# Spin couplings and the premise of one electron per orbital

**What is being counted.** Take $N$ electrons in $N$ orthonormal spatial orbitals, and measure spin in units of $\hbar$. The premise examined here is that *each orbital holds one electron*. States that obey it are called covalent. They are fixed by $N$ spin labels and span a space of dimension $2^N$. The number $f(N,S)$ counts the multiplets of total spin $S$ in this space. A "structure" means one independent spin coupling of one pattern of orbital occupations.

Naphthalene is modelled by ten $\pi$ electrons in ten orbitals, one per carbon atom. The atoms are numbered 1 to 10 around a ring, and a further bond joins atoms 1 and 6, which makes $b=11$ bonds.

**Where the premise enters.** Build the system one orbital at a time. By the premise, each new orbital brings a spin $\tfrac12$. The addition rule for angular momenta then produces a multiplet $S$ once from each multiplet $S-\tfrac12$ and once from each multiplet $S+\tfrac12$:

$$f(N,S)=f(N-1,S-\tfrac12)+f(N-1,S+\tfrac12).\tag{1}$$

The starting value is $f(0,0)=1$, with $f(0,S)=0$ for $S>0$ and $f=0$ for negative $S$. The branching diagram is the lattice of points $(N,S)$ joined by these steps, and $f(N,S)$ is the number of paths from the origin. The premise is the statement that every step goes up or down by $\tfrac12$.

**Why the solution is a difference.** A spin product with projection $M$ has $N/2-M$ spins down, so there are $\binom{N}{N/2-M}$ such products. For $M\ge0$, each multiplet with $S\ge M$ contributes one state of that projection. Subtracting the count at $M=S+1$ from the count at $M=S$ isolates spin $S$:

$$f(N,S)=\binom{N}{N/2-S}-\binom{N}{N/2-S-1}=\frac{(2S+1)\,N!}{(N/2+S+1)!\,(N/2-S)!}.\tag{2}$$

A binomial coefficient with a negative lower index is zero. Pascal's rule shows that (2) obeys (1), and the expression vanishes at $S=-\tfrac12$, as the boundary requires. Counting all members of all multiplets recovers the whole covalent space:

$$\sum_S(2S+1)f(N,S)=2^N.$$

For $N=2,4,6,8,10$ the singlets number 1, 2, 5, 14 and 42.

**Dropping the premise adds level steps.** Keep the same orbitals, but let each be empty or doubly occupied as well. Both new occupations have spin zero, the second by the Pauli principle, so they leave $S$ unchanged. The number $g(n,m,S)$ of multiplets for $m$ electrons in $n$ orbitals obeys

$$\begin{aligned}g(n,m,S)={}&g(n-1,m-1,S-\tfrac12)+g(n-1,m-1,S+\tfrac12)\\&+g(n-1,m,S)+g(n-1,m-2,S).\end{aligned}$$

The premise had deleted the last two terms.

With $n=m=N$, a pattern with $k$ doubly occupied orbitals also has $k$ empty ones; for $k\ge1$ it is called ionic. Its other $N-2k$ orbitals are singly occupied, and (2) applies to them. Different patterns are orthogonal, so their counts add, and the number of structures with given $k$ is

$$d_k=\frac{N!}{k!\,k!\,(N-2k)!}\;f(N-2k,S).\tag{3}$$

**The first correction to the count.** The term $d_0$ is the branching-diagram result. The next is $d_1=N(N-1)f(N-2,S)$, and inserting (2) gives

$$\frac{d_1}{d_0}=\left(\frac N2-S\right)\left(\frac N2+S+1\right).\tag{4}$$

For singlets this ratio is $N(N+2)/4$, which grows with $N$. In naphthalene the first correction adds 1260 structures, 30 times the covalent number. The whole series is:

| $k$ | Occupation patterns | Singlet couplings per pattern | $d_k$ |
|---|---|---|---|
| 0 | 1 | 42 | 42 |
| 1 | 90 | 14 | 1260 |
| 2 | 1260 | 5 | 6300 |
| 3 | 4200 | 2 | 8400 |
| 4 | 3150 | 1 | 3150 |
| 5 | 252 | 1 | 252 |

**The sum follows from the same subtraction.** Without the premise, the up and down electrons choose their orbitals independently. There are then $\binom{N}{N/2+M}\binom{N}{N/2-M}=\binom{N}{N/2-M}^2$ determinants of projection $M$, so

$$\sum_k d_k=\binom{N}{N/2-S}^2-\binom{N}{N/2-S-1}^2.$$

Naphthalene has 19404 singlets in its ten orbitals, of which 0.216 % are covalent.

The subtraction without the premise gives a total that outgrows the covalent count (2) as orbitals are added. The plot shows $d_0$, $d_1$ and $\sum_k d_k$ against $N$ for $S=0$ on a logarithmic scale, with smooth curves drawn through the values at even $N$. The first correction exceeds the covalent count throughout and completes the sum at $N=2$, but for naphthalene, at $N$ = 10, the classes with $k\ge2$ already hold most of the singlets.

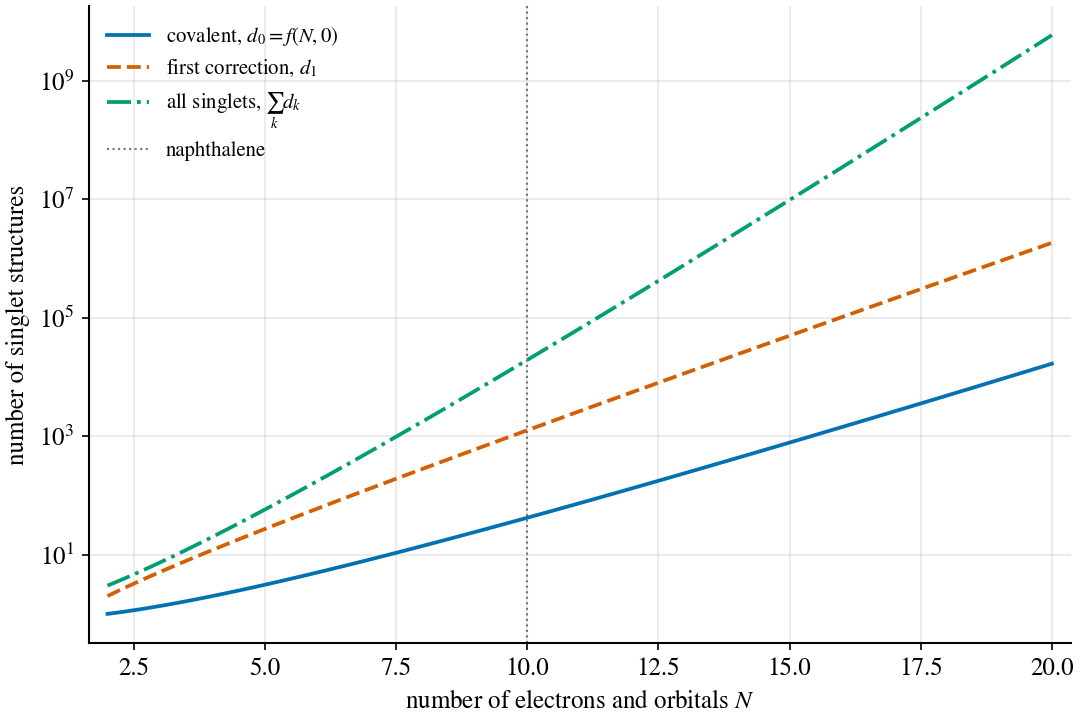

**A count is not a weight.** The share of ionic structures in an eigenstate depends on a Hamiltonian. Take the Hubbard model on the bonds defined above:

$$H=T+UD,\qquad T=-t\sum_{\langle ij\rangle,\sigma}\left(c^\dagger_{i\sigma}c_{j\sigma}+c^\dagger_{j\sigma}c_{i\sigma}\right).$$

Here $c^\dagger_{i\sigma}$ creates an electron of spin $\sigma$ in orbital $i$, each bond is summed once, $D$ counts doubly occupied orbitals, and $t,U>0$. Both terms conserve total spin. At $t=0$ the $d_k$ singlets of class $k$ have energy $kU$.

Each bond contributes an operator of norm $2t$ to $T$, that is, $t$ for each spin direction. Hence $\lVert T\rVert\le2bt$, and by Weyl's inequality no ordered eigenvalue moves by more than $2bt$. If $U>4bt$, the singlet levels below $U/2$ therefore number $f(N,0)$. For the naphthalene graph, $t/U$ below 0.0227 is sufficient for (2) to keep its meaning as the size of a separate group of low levels.

**The first correction to the state.** One hop takes a covalent state $\psi_0$ into the class $k=1$, at an energy cost $U$. To first order in $t/U$, the ionic part of the eigenstate is thus $-T\psi_0/U$. The effect of a hop on a pair of spins follows from

$$\sum_\sigma c^\dagger_{i\sigma}c_{j\sigma}\,\frac{c^\dagger_{i\uparrow}c^\dagger_{j\downarrow}\mp c^\dagger_{i\downarrow}c^\dagger_{j\uparrow}}{\sqrt2}\,|0\rangle=\frac{1\pm1}{\sqrt2}\,c^\dagger_{i\uparrow}c^\dagger_{i\downarrow}|0\rangle,$$

where $|0\rangle$ is the vacuum. A singlet pair (upper signs) becomes ionic with amplitude $\sqrt2$, and a triplet pair is annihilated.

The two directions of hopping and the different bonds lead to different occupation patterns, so their squared amplitudes add. Between covalent states, $T^2$ consequently equals $4t^2Q$, with

$$Q=\sum_{\langle ij\rangle}P_{ij},\qquad P_{ij}=\tfrac14-\mathbf S_i\cdot\mathbf S_j.$$

The operator $P_{ij}$ projects on the singlet of the pair $ij$. Degenerate perturbation theory selects $\psi_0$ as an eigenvector of $Q$, with eigenvalue $q$. To leading order in $t/U$, the energy and the ionic weight (the squared norm of the ionic part) are

$$E=-\frac{4t^2}{U}\,q,\qquad w=4q\left(\frac tU\right)^2.\tag{5}$$

**The branching diagram gives the mean weight.** In a total singlet with the pair $ij$ coupled to zero, the other $N-2$ spins also couple to zero, in $f(N-2,0)$ ways. The first-order admixture therefore lies within $2b\,f(N-2,0)$ structures. In naphthalene these are 308 of the 1260 with $k=1$.

The same count is the trace of $P_{ij}$ over the covalent singlets: $\operatorname{tr}P_{ij}=f(N-2,0)$. The mean eigenvalue of $Q$ is then

$$\bar q=b\,\frac{f(N-2,0)}{f(N,0)}=b\,\frac{N+2}{4(N-1)},$$

which is 3.67 for naphthalene.

**Bounds for the lowest singlet.** By (5), the lowest singlet has the largest eigenvalue, $q_{\max}$. As a trial state take the Kekulé structure with singlet pairs 1–2, 3–4, …, 9–10. Its $N/2$ paired bonds have $\langle P_{ij}\rangle=1$. The remaining bonds join uncorrelated spins and have $\langle P_{ij}\rangle=\tfrac14$. By the variational principle, the sum of these values is a lower bound on $q_{\max}$.

For an upper bound, take an atom $i$ whose $z_i$ neighbours have total spin $\mathbf L$, with quantum number $L\le z_i/2$. The addition rule gives $\mathbf S_i\cdot\mathbf L\ge-(L+1)/2\ge-(z_i+2)/4$. The projectors on the bonds of this atom therefore sum to at most $(z_i+1)/2$. Summing over atoms counts every bond twice, and $\sum_i z_i=2b$, so

$$\frac N2+\frac14\left(b-\frac N2\right)\le q_{\max}\le\frac{2b+N}{4}.$$

For naphthalene, $q_{\max}$ lies between 6.5 and 8.0.

**The size of the correction.** Assume $t/U$ = 0.02, a model parameter chosen to satisfy $U>4bt$; the weights that follow belong to this model. Equation (5) gives a leading-order ionic weight of 0.587 % averaged over the 42 low singlets, and between 1.04 % and 1.28 % for the lowest one. The first correction to the count is 30 times the count itself and is fixed by $N$ and $S$, while the first correction to the weight scales as $(t/U)^2$ and vanishes in the limit $t/U\to0$, where the premise is recovered.